# Singlet or triplet on two sites, with every Coulomb term kept

## Two orbitals and four Coulomb integrals

**Student:** Hopping between two sites lowers the singlet, and the exchange integral lowers the triplet. Which of the two wins in a hydrogen molecule?

**Lecturer:** To decide, we need both in one Hamiltonian. Take two nonrelativistic electrons of mass $m$ and two fixed centres A and B of charge $+e$, a distance $R$ apart in a uniform medium of relative permittivity $\varepsilon_r$. There is no magnetic field and no spin-dependent force. We measure lengths and energies in the units

$$a_*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{me^2},\qquad E_*=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r a_*},$$

and write $x=R/a_*$. With $r_A$ and $r_B$ the distances of an electron from the centres,

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\frac12\nabla^2-\frac1{r_A}-\frac1{r_B}. \tag{1}$$

The repulsion of the centres shifts all levels equally and is left out. For $m=m_e$ and $\varepsilon_r=1$ this is H₂ in atomic units. With the effective mass of a single isotropic parabolic band it is a model pair of donors in a semiconductor.

**Student:** How small can the basis be?

**Lecturer:** A triplet needs an antisymmetric spatial function, which one orbital cannot supply. So we take two real orthonormal orbitals $\phi_a$ and $\phi_b$, which the reflection in the midplane exchanges. Their four spin orbitals give six two-electron states, and the model is (1) restricted to that space. The one-electron matrix elements are $h_{aa}=h_{bb}=h_0$ and $h_{ab}=-t$. For the repulsion, define

$$(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad (pq|rs)=(\phi_p\phi_q|\phi_r\phi_s).$$

**Student:** That makes sixteen integrals.

**Lecturer:** Because the orbitals are real and equivalent, they take four values:

$$U=(aa|aa),\quad V=(aa|bb),\quad J=(ab|ab),\quad X=(aa|ab).$$

The on-site repulsion $U$ and the intersite repulsion $V$ occur twice each, the exchange integral $J$ four times and the hybrid integral $X$ eight times. The Coulomb kernel has the positive Fourier transform $4\pi/q^2$, so $(f|f)>0$ for a real nonzero $f$. We assume that neither $\phi_a\phi_b$ nor $\phi_a^2-\phi_b^2$ vanishes identically. Then

$$J>0,\qquad D\equiv U-V=\tfrac12(\phi_a^2-\phi_b^2|\phi_a^2-\phi_b^2)>0.$$

## The Hamiltonian in second quantisation

**Student:** I still expect a long list of four-operator terms.

**Lecturer:** They can be collected. Let $c^\dagger_{p\sigma}$ create an electron of spin $\sigma$ in $\phi_p$, and put $\hat E_{pq}=\sum_\sigma c^\dagger_{p\sigma}c_{q\sigma}$. The anticommutation relations give

$$\sum_{\sigma\sigma'}c^\dagger_{p\sigma}c^\dagger_{r\sigma'}c_{s\sigma'}c_{q\sigma}=\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps},$$

so that

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\frac12\sum_{pqrs}(pq|rs)\left(\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}\right).$$

Introduce the occupations $\hat n_p=\hat E_{pp}$, their sum $\hat N$, and the hopping operator $\hat K=\hat E_{ab}+\hat E_{ba}$, which commutes with $\hat N$. In the last sum the products add up to

$$U(\hat n_a^2+\hat n_b^2)+2{V}\hat n_a\hat n_b+J\hat K^2+2X\hat N\hat K,$$

and the terms to be subtracted add up to $(U+J)\hat N+2X\hat K$. Since $\hat n_p^2-\hat n_p=2\hat n_{p\uparrow}\hat n_{p\downarrow}$,

$$\hat H=h_0\hat N-\left[t-X(\hat N-1)\right]\hat K+U\sum_p\hat n_{p\uparrow}\hat n_{p\downarrow}+V\hat n_a\hat n_b+\frac J2\left(\hat K^2-\hat N\right). \tag{2}$$

**Student:** I see no spin operator there. Where has the exchange gone?

**Lecturer:** Into the last term. With $\hat{\mathbf S}_p$ the spin in orbital $p$ in units of $\hbar$, multiplying out the square gives

$$\frac12\left(\hat K^2-\hat N\right)=-2\left(\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b+\frac{\hat n_a\hat n_b}4\right)+\left(c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}c_{b\downarrow}c_{b\uparrow}+\text{h.c.}\right).$$

The first part favours parallel spins. The second moves a pair of electrons from one site to the other, and for real orbitals it has the same coefficient $J$. Equation (2) also shows what $X$ does: a lone electron hops with $t$, whereas in the two-electron sector the amplitude is

$$\tau=t-X.$$

## The six levels

**Student:** Now we have a six-by-six matrix to diagonalise.

**Lecturer:** Spin and reflection symmetry reduce it to blocks. The triplet consists of $c^\dagger_{a\uparrow}c^\dagger_{b\uparrow}|0\rangle$, $c^\dagger_{a\downarrow}c^\dagger_{b\downarrow}|0\rangle$ and

$$|T_0\rangle=\tfrac1{\sqrt2}\left(c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}-c^\dagger_{b\uparrow}c^\dagger_{a\downarrow}\right)|0\rangle.$$

The singlets are one covalent and two ionic states,

$$|C\rangle=\tfrac1{\sqrt2}\left(c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}+c^\dagger_{b\uparrow}c^\dagger_{a\downarrow}\right)|0\rangle,\qquad |I_\pm\rangle=\tfrac1{\sqrt2}\left(c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}\pm c^\dagger_{b\uparrow}c^\dagger_{b\downarrow}\right)|0\rangle.$$

The operator $\hat K$ changes the site label of one electron at a time. It annihilates the triplet states and $|I_-\rangle$, while

$$\hat K|C\rangle=2|I_+\rangle,\qquad \hat K|I_+\rangle=2|C\rangle.$$

The last term of (2) is therefore $-J$ on the triplet and on $|I_-\rangle$, and $+J$ on $|C\rangle$ and $|I_+\rangle$. The $U$ and $V$ terms give $V$ when the electrons occupy different sites and $U$ when they share one. Counting energies from $2h_0$, we have four eigenvalues at once:

$$E_T=V-J\quad\text{(threefold)},\qquad E_-=U-J. \tag{3}$$

In the basis $|C\rangle$, $|I_+\rangle$ there remains

$$\begin{pmatrix}V+J&-2\tau\\-2\tau&U+J\end{pmatrix},$$

whose lower eigenvalue is

$$E_S=\frac{U+V}2+J-\sqrt{\frac{(U-V)^2}4+4(t-X)^2}. \tag{4}$$

**Student:** I cannot see the competition in that square root.

**Lecturer:** Write $E_S=V+J-W$, where $W$ is the energy gained by mixing the two states:

$$W=\sqrt{\frac{D^2}4+4\tau^2}-\frac{D}{2}\ge0,\qquad W(W+D)=4\tau^2. \tag{5}$$

The upper eigenvalue is $U+J+W$. For $\tau\ne0$ the lower eigenvector is proportional to $2\tau|C\rangle+W|I_+\rangle$, so its ionic weight is $w=W/(2{W}+D)$. The gap is

$$\Delta=E_T-E_S=W-2{J}. \tag{6}$$

With the electrons held on separate orbitals, the triplet lies lower by $2{J}$. The singlet recovers $W$ by mixing with $|I_+\rangle$, and the triplet has no state to mix with.

## The limit and the criterion

**Student:** I learned $4t^2/U$ for that gap. Is it wrong?

**Lecturer:** It follows from (6) if you set $V=J=X=0$ and take $|t|\ll U$. With all terms kept, the second relation in (5) reads $W=4\tau^2/D-W^2/D$. Hence $W\le4\tau^2/D$, and with

$$\Delta_\infty=\frac{4(t-X)^2}{U-V}-2{J} \tag{7}$$

we have

$$0\le\Delta_\infty-\Delta=\frac{W^2}D\le\frac{16\tau^4}{D^3}. \tag{8}$$

So the gap tends to $\Delta_\infty$ at large $U-V$, and the expansion parameter is $\tau/D$. The denominator is $U-V$ because a hop that costs $U$ also removes the repulsion $V$ that the electrons had on separate sites.

**Student:** Then the triplet wins when (7) is negative.

**Lecturer:** By (8) that is sufficient, but the full condition needs no expansion. Multiply (6) by the positive quantity $W+2{J}+D$ and use (5):

$$\Delta\,(W+2{J}+D)=4\left(\tau^2-J^2-\frac{JD}2\right).$$

The other two singlets, at $U-J$ and $U+J+W$, lie above $E_T$ because $D$ and $J$ are positive. The triplet is therefore the lowest level of the model if and only if

$$J^2+\frac{J(U-V)}2>(t-X)^2. \tag{9}$$

With $Q=\tau^2/(J^2+JD/2)$, the singlet is lowest for $Q>1$ and the triplet for $Q<1$. At $t=X$, for example, $W$ vanishes and $\Delta=-2{J}$.

## Slater orbitals

**Student:** With five free parameters you can get either sign. In a molecule they are not free.

**Lecturer:** Then let us compute them. Take the Slater orbitals $\chi_A=e^{-r_A}/\sqrt\pi$ and $\chi_B=e^{-r_B}/\sqrt\pi$, the ground states of the separate centres, and keep their exponent fixed at every distance. Their overlap and the attraction integral $k=\langle\chi_A|1/r_A|\chi_B\rangle$ are

$$S=\left(1+x+\frac{x^2}3\right)e^{-x},\qquad k=(1+x)e^{-x}.$$

By Gauss's law a 1s density produces the potential $v(r)=[1-(1+r)e^{-2r}]/r$. Since each orbital is an eigenfunction of its own centre with energy $-1/2$,

$$h_{AA}=-\tfrac12-v(x),\qquad h_{AB}=-\tfrac12S-k.$$

Integrating $v(r_A)$ against $\chi_A^2$, $\chi_B^2$ and $\chi_A\chi_B$ gives, in that order,

$$U_0=\frac58,\qquad V_0=\frac1x-\left(\frac1x+\frac{11}8+\frac{3x}4+\frac{x^2}6\right)e^{-2x},$$

$$X_0=\left(x+\frac18+\frac5{16x}\right)e^{-x}-\left(\frac18+\frac5{16x}\right)e^{-3x}.$$

The fourth integral, $J_0=(\chi_A\chi_B|\chi_A\chi_B)$, is given by Sugiura's formula, which follows from the Neumann expansion of $1/r_{12}$ in spheroidal coordinates:

$$J_0=\frac15\left(\frac{25}8-\frac{23x}4-3x^2-\frac{x^3}3\right)e^{-2x}+\frac6{5x}\left[S^2(\gamma+\ln x)-2S\bar S\operatorname{Ei}(-2x)+\operatorname{Ei}(-4x)\,\bar S^{2}\right].$$

Here $\bar S=(1-x+x^2/3)e^{x}$, $\gamma$ is Euler's constant, and $\mathrm{Ei}(-y)=-\int_y^\infty e^{-u}\,du/u$.

**Student:** But those orbitals overlap, and your anticommutation relations assumed orthonormal ones.

**Lecturer:** So we orthogonalise them symmetrically, which keeps both their span and their equivalence:

$$\phi_{a,b}=\frac12\left[\frac{\chi_A+\chi_B}{\sqrt{1+S}}\pm\frac{\chi_A-\chi_B}{\sqrt{1-S}}\right].$$

With $\rho=(\chi_A^2+\chi_B^2)/2$ and $\omega=\chi_A\chi_B$, the densities we need are

$$\frac{\phi_a^2+\phi_b^2}2=\frac{\rho-S\omega}{1-S^2},\qquad \phi_a\phi_b=\frac{\omega-S\rho}{1-S^2},\qquad \phi_a^2-\phi_b^2=\frac{\chi_A^2-\chi_B^2}{\sqrt{1-S^2}}.$$

Now use $(\rho|\rho)=M\equiv(U_0+V_0)/2$, $(\rho|\omega)=X_0$ and $(\omega|\omega)=J_0$. The Coulomb brackets of these densities are

$$\frac{U+V}2=\frac{M-2SX_0+S^2J_0}{(1-S^2)^2},\qquad D=\frac{U_0-V_0}{1-S^2},$$

$$J=\frac{J_0-2SX_0+S^2M}{(1-S^2)^2},\qquad X=\frac{(1+S^2)X_0-S(M+J_0)}{(1-S^2)^2}. \tag{10}$$

The same transformation applied to $h$ gives

$$t=\frac{Sh_{AA}-h_{AB}}{1-S^2}=\frac{k-Sv(x)}{1-S^2}. \tag{11}$$

Every parameter is now a function of the single variable $x$.

## Numbers

**Student:** And which side of (9) do they fall on?

**Lecturer:** Here are the parameters at four distances, with energies in units of $E_*$.

| $x$ | $S$ | $U$ | $V$ | $J$ | $X$ | $t$ |
|---|---|---|---|---|---|---|
| 2 | 0.586 | 0.680 | 0.377 | 0.00834 | −0.00510 | 0.196 |
| 4 | 0.189 | 0.634 | 0.243 | 0.00228 | −0.00623 | 0.0460 |
| 6 | 0.0471 | 0.626 | 0.166 | 2.51 × 10⁻⁴ | −0.00335 | 0.00952 |
| 8 | 0.0102 | 0.625 | 0.125 | 1.60 × 10⁻⁵ | −0.00108 | 0.00175 |

In all four rows $t$ is positive and $X$ negative, so the hybrid integral strengthens the hopping. Equations (5) to (9) then give the following, again with energies in units of $E_*$.

| $x$ | $w$ | $W$ | $\Delta$ | $\Delta_\infty$ | $4t^2/U$ | $Q$ |
|---|---|---|---|---|---|---|
| 2 | 0.324 | 0.279 | 0.262 | 0.519 | 0.227 | 30.5 |
| 4 | 0.0589 | 0.0261 | 0.0216 | 0.0233 | 0.0133 | 6.05 |
| 6 | 0.00311 | 0.00144 | 9.36 × 10⁻⁴ | 9.41 × 10⁻⁴ | 5.80 × 10⁻⁴ | 2.87 |
| 8 | 1.28 × 10⁻⁴ | 6.38 × 10⁻⁵ | 3.18 × 10⁻⁵ | 3.18 × 10⁻⁵ | 1.95 × 10⁻⁵ | 2.00 |

At each of these distances $Q>1$ and the singlet is lowest. At $x$ = 2, where $\tau/D$ is 0.664, the limiting form (7) is 1.98 times the gap. At $x$ = 8, where $\tau/D$ is 0.00565, it exceeds the gap by 0.026 per cent.

For H₂ the units are the Bohr radius and the hartree. For the donor pair, assume $m/m_e$ = 0.3 and $\varepsilon_r$ = 12, which give $a_*$ = 2.12 nm and $E_*$ = 56.7 meV. The gaps of the two model systems are then:

| $x$ | H₂: $R$ (Å) | H₂: $\Delta$ (eV) | Donors: $R$ (nm) | Donors: $\Delta$ (meV) |
|---|---|---|---|---|
| 2 | 1.06 | 7.14 | 4.23 | 14.9 |
| 4 | 2.12 | 0.587 | 8.47 | 1.22 |
| 6 | 3.18 | 0.0255 | 12.7 | 0.0531 |
| 8 | 4.23 | 8.66 × 10⁻⁴ | 16.9 | 0.00180 |

**Student:** At $x$ = 8 both $J$ and $|X|$ are below one per cent of $U$. Why can't I drop them?

**Lecturer:** Because the gap compares $X$ with $t$, and $2{J}$ with $W$. Start from $4t^2/U$ in that row. Replacing $t$ by $t-X$ multiplies it by 2.61. Replacing $U$ by $U-V$ multiplies it by a further 1.25. Subtracting $2J$ then leaves a fraction 0.499 of the result. Altogether $\Delta_\infty$ is 1.63 times your estimate.

## Large separations

**Student:** Your $Q$ falls from row to row. Does it reach 1?

**Lecturer:** To find out, expand at large $x$. Let $\simeq$ mean that we drop terms carrying an extra factor $e^{-2x}$, apart from powers of $x$ and $\ln x$. Then $v(x)\simeq V_0\simeq1/x$, $D\simeq D_0=5/8-1/x$ and $M\simeq D_0/2+1/x$. Equations (10) and (11) become

$$t\simeq k-\frac Sx,\qquad \tau\simeq\frac{SD_0}2+k-X_0,\qquad J\simeq J_0-2SX_0+S^2M.$$

The closed forms give $k/S=3/x+O(x^{-2})$, and the same for $X_0/S$. With $\mathrm{Ei}(-y)\sim-e^{-y}/y$ they also give

$$\frac{J_0}{S^2}=\frac6{5x}(\gamma+\ln x)-\frac3{5x}+O(x^{-2}).$$

Thus $t/S$ falls as $2/x$ while $\tau/S$ tends to $5/16$, so at large distance $X$ supplies the leading part of the hopping. Moreover $W/S^2$ and $2{J}/S^2$ both tend to $5/8$. The two terms of the gap cancel in leading order, and $Q$ tends to 1.

**Student:** Why should there be an ionic admixture of that size when the atoms are so far apart?

**Lecturer:** It compensates the orthogonalisation. Inverting the transformation gives $\chi_A=\alpha\phi_a+\beta\phi_b$ and $\chi_B=\beta\phi_a+\alpha\phi_b$, with $\alpha^2+\beta^2=1$ and $2\alpha\beta=S$. The singlet with one electron in each original orbital, $\chi_A(1)\chi_B(2)+\chi_B(1)\chi_A(2)$, is therefore proportional to $|C\rangle+S|I_+\rangle$. Our eigenvector has the mixing ratio

$$\frac W{2\tau}\simeq S+\frac{2(k-X_0)}{D_0},$$

which is $S$ in leading order. So the ionic weight $w$ refers to the orthogonalised orbitals, and its leading part is already present in the singlet made of two undisturbed atoms.

**Student:** What is left of the gap after the cancellation?

**Lecturer:** By (8), $\Delta\simeq\Delta_\infty$. On inserting $\tau$ and $J$ into (7), the terms $S^2D_0$ and $4SX_0$ drop out and leave

$$\Delta\simeq4Sk-\frac{2S^2}x-2J_0+\frac{4(k-X_0)^2}{D_0}.$$

The last term is of order $S^2/x^4$. In units of $S^2/x$ the first three contribute, term by term, $12-2+[6/5-(12/5)(\gamma+\ln x)]$, so

$$\Delta=\frac{S^2}x\left[\frac{56}5-\frac{12}5(\gamma+\ln x)+O(x^{-1})\right]. \tag{12}$$

The logarithm grows without bound, so the gap of the model is negative at sufficiently large $x$. Solving $Q=1$ numerically with the full expressions (10) and (11) gives a change of sign at $x$ = 49.8. Just beyond that distance (9) is satisfied and the model triplet lies lowest.

Which of our approximations follow the gap through this change of sign? The plot shows the gap (6) and its three approximations for the Slater orbitals of fixed exponent, each multiplied by $x/S^2$ to remove the exponential decay. The limit $\Delta_\infty$ merges with the gap by about $x$ = 6 and crosses zero with it at $x$ = 49.8, the large-$x$ form (12) crosses somewhat further out, and your estimate $4t^2/U$ stays positive throughout.

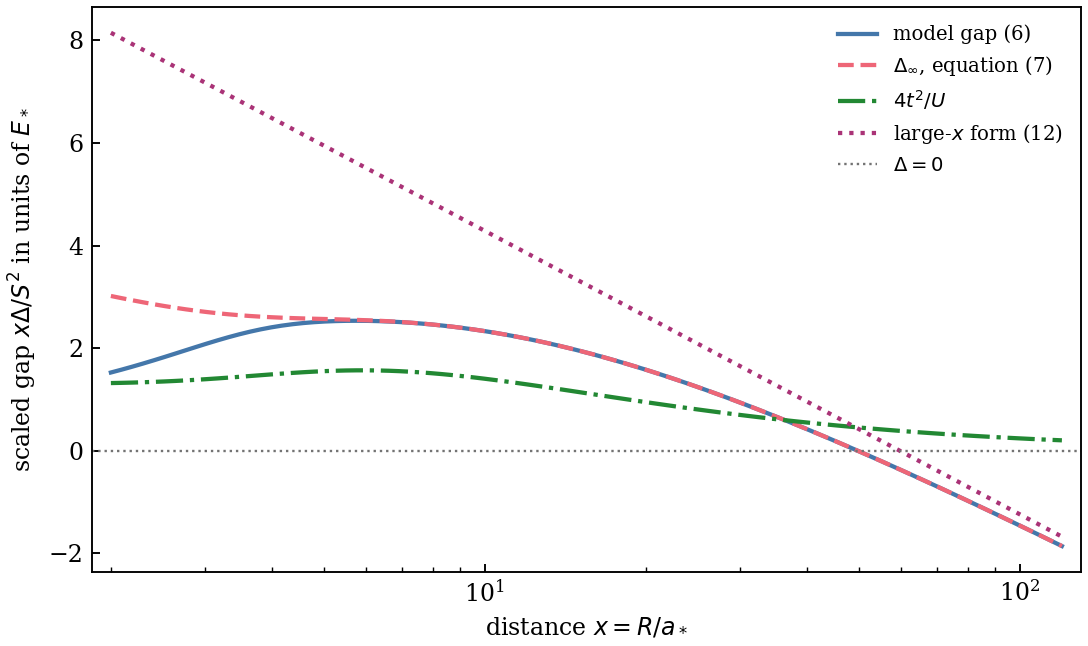

## What the criterion says about the full Hamiltonian

**Student:** Then a sufficiently stretched hydrogen molecule has a triplet ground state?

**Lecturer:** That does not follow, and for the Hamiltonian (1) we can show that no triplet lies below all singlets. The operator is real, so real wave functions suffice. Let $\psi(\mathbf r_1,\mathbf r_2)$ be a normalised antisymmetric function of finite energy, the spatial part of a triplet. Its modulus $|\psi|$ is symmetric and can serve as the spatial part of a singlet. It has the same probability density, and hence the same potential energy. It also has the same squared gradient almost everywhere, and hence the same kinetic energy. By the variational principle, the lowest singlet energy of (1) is at or below the lowest triplet energy, at every distance.

**Student:** But you kept every Coulomb term. How can the model disagree with that?

**Lecturer:** We kept every term within two orbitals, and the proof needs $|\psi|$ as a trial function. If the modulus of the model triplet function lay in the span of our three singlets, the same argument would put a model singlet at or below $E_T$. Wherever (9) holds, that modulus therefore lies outside the span. The negative gap in (12) is a consequence of restricting (1) to two orbitals.

Equations (3) to (9) hold for two electrons in any two equivalent real orthonormal orbitals, with a spin-independent Hamiltonian and positive $J$ and $U-V$, and they give the order of the six states of that space. The tables and (12) require in addition the Slater 1s orbitals of fixed exponent. For those orbitals the mixing gain $W$ exceeds $2{J}$ at each of the four tabulated distances, and the singlet wins.